Office hours: the equal-width rule for a latch, and its assumption of flat saturation currents

Student: The rule says that a latch made of two identical cross-coupled inverters resolves fastest with equal nMOS and pMOS widths, whatever the mobility ratio. Electrons are 2.5 times as mobile as holes in our long-channel silicon CMOS model. Shouldn't the pMOS be wider by that factor?

Lecturer: That choice makes the two strengths equal, which is a different aim. Let's fix the premises. Both transistors follow the square law, with the same channel length L and gate capacitance per area Cox. Their strengths are kn = μn Cox Wn/L and kp = μp Cox Wp/L. Each latch node has a capacitance C to ground, proportional to Wn + Wp, and there is no other capacitance. The total width is fixed, so C is fixed.

Student: And the speed?

Lecturer: Let gm be the sum of the two transconductances of one inverter, and go the sum of its two output conductances. Small deviations v1 and v2 from the metastable point obey

C dv1/dt = −gm v2 − go v1
C dv2/dt = −gm v1 − go v2.

Subtracting gives C d(v1 − v2)/dt = (gm − go)(v1 − v2). For gm > go the difference grows as exp(t/τ), with τ = C/(gm − go).

Student: The rule I learned has no go.

Lecturer: That is the assumption to examine: a saturated drain current that doesn't depend on drain voltage. It sets go = 0. First keep it. At the metastable point input and output both sit at VM. With positive threshold magnitudes, both transistors are then saturated. Write the overdrives as un = VM − VTn and up = VDD − VM − |VTp|. Their sum is V0 = VDD − VTn − |VTp|, taken positive. Equal currents require √kn un = √kp up, so

un = V0 √kp/(√kn + √kp), up = V0 √kn/(√kn + √kp).

Therefore gm = kn un + kp up = V0 √(kn kp).

Student: So the mobilities enter as √(μn μp), a constant factor, and the widths as √(Wn Wp).

Lecturer: Yes. At fixed Wn + Wp that product is greatest for Wn = Wp. This is the equal-width rule.

Student: Now let the current slope upward. Surely that slows the latch, because go is subtracted.

Lecturer: The slope also changes gm, so we need both effects. Give both transistors the same channel-length modulation λ:

In = ½ kn un² (1 + λVM), Ip = ½ kp up² (1 + λ(VDD − VM)).

Here k is defined by the saturation current extrapolated to zero drain-source voltage, and it stays fixed as λ is varied. At the metastable point the brackets merely rescale kn and kp, so the earlier algebra gives

gm = V0 √(kn kp) √[(1 + λVM)(1 + λ(VDD − VM))].

Student: But VM moves with the widths. Doesn't that spoil the rule at once?

Lecturer: Expand the last root. Its first-order term is λ[VM + (VDD − VM)]/2 = λVDD/2, and VM cancels. To first order this part speeds up the latch equally for every choice of widths.

Student: Then the tilt has to come from go.

Lecturer: It does. Differentiating the currents with respect to drain voltage gives go = ½λ(kn un² + kp up²). To first order we may insert the overdrives found for λ = 0:

go = λV0² kn kp/(√kn + √kp)².

With s = √(kn/kp) and q = s/(1 + s)², the two parts combine to

gm − go = V0 √(kn kp) [1 + λVDD/2 − λV0 q] + terms of order λ².

Student: So which sign wins?

Lecturer: Since (1 + s)² ≥ 4s, q is at most 1/4. Also V0 < VDD. The first-order correction is therefore positive, and at fixed k the latch resolves faster, against your expectation.

Student: Fine, but I asked about widths.

Lecturer: Put x = ln(Wn/Wp) and m = μn/μp. At fixed total width, √(Wn Wp) is proportional to 1/cosh(x/2), while s = √m exp(x/2). Hence, to first order in λ,

ln(gm − go) = constant − ln cosh(x/2) − λV0 q(x).

The constant contains λVDD/2. For small x the second term is −x²/8, so the maximum satisfies x/4 = −λV0 q′(0). The chain rule gives

q′(0) = √m (1 − √m)/[2(1 + √m)³].

The best width ratio is therefore

Wn/Wp = 1 + 2λV0 √m (√m − 1)/(√m + 1)³ + terms of order λ².

Student: For m > 1 this makes the nMOS wider. It's already the stronger device!

Lecturer: That is why it works. The relative loss from output conductance is λV0 q, and q peaks at s = 1, where the strengths match. Equal widths with m > 1 give s > 1. Widening the nMOS moves s further from 1 and lowers the loss. For m = 1 the tilt vanishes.

Student: So "whatever the mobility ratio" is gone. Could a different ratio make the tilt huge?

Lecturer: Not at this order. With z = √m, the factor f(z) = z(z − 1)/(z + 1)³ vanishes at z = 1 and as z → ∞. Between them its one stationary point is z = 2 + √3, where f = 1/(6√3). Replacing z by 1/z reverses the sign of f. The first-order tilt thus has magnitude at most λV0/(3√3) for any mobility ratio.

Student: Give me numbers for our case.

Lecturer: Take a model latch with VDD = 3 V, assumed threshold magnitudes of 0.6 V for both transistors, and an assumed λ of 0.05 V⁻¹. Then V0 = 1.80 V. With m = 2.5, the results are:

• First-order increase of gm − go at equal widths: 5.36 percent.
• First-order excess of the best Wn/Wp over 1: 0.962 percent.
• The same excess from the λ model solved without expansion: 0.852 percent.
• Bound on the first-order tilt for any mobility ratio: 1.73 percent.

The excess of the best Wn/Wp over 1 is plotted here against the mobility ratio m, both to first order in λ and without expansion, with VDD = 3 V, threshold magnitudes of 0.6 V and λ = 0.05 V⁻¹ held fixed. It vanishes at m = 1 and changes sign there, so the extra width always goes to the transistor with the more mobile carriers. On either side the tilt reaches a largest magnitude of a percent or two and then shrinks again.

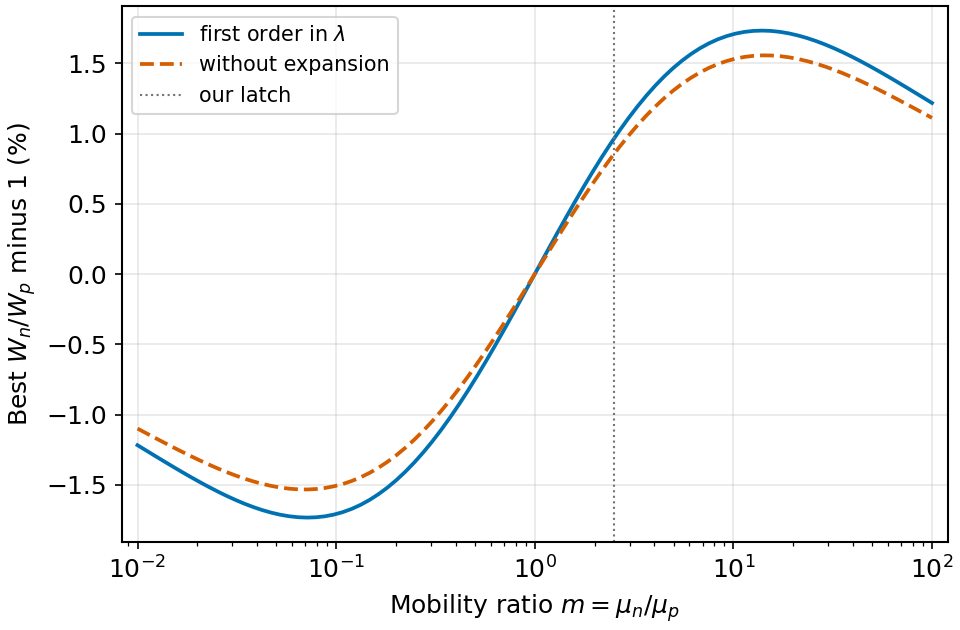

Student: And if I ignore the tilt and draw equal widths anyway?

Lecturer: Near the maximum, ln(gm − go) falls as −(x − x*)²/8 to leading order, where x* is the best x. Equal widths mean x = 0, so τ exceeds its minimum by the fraction x*²/8, which is of second order in λ. The unexpanded model gives a fraction of 8.9 × 10⁻⁶ for our latch.

Student: So the slope changes the speed at first order and the best widths at first order, but what I lose by keeping equal widths is second order.

Lecturer: Yes, for square-law transistors with a common λ and a node capacitance set by the total width. In this model latch, equal widths cost less than one part in ten thousand of τ.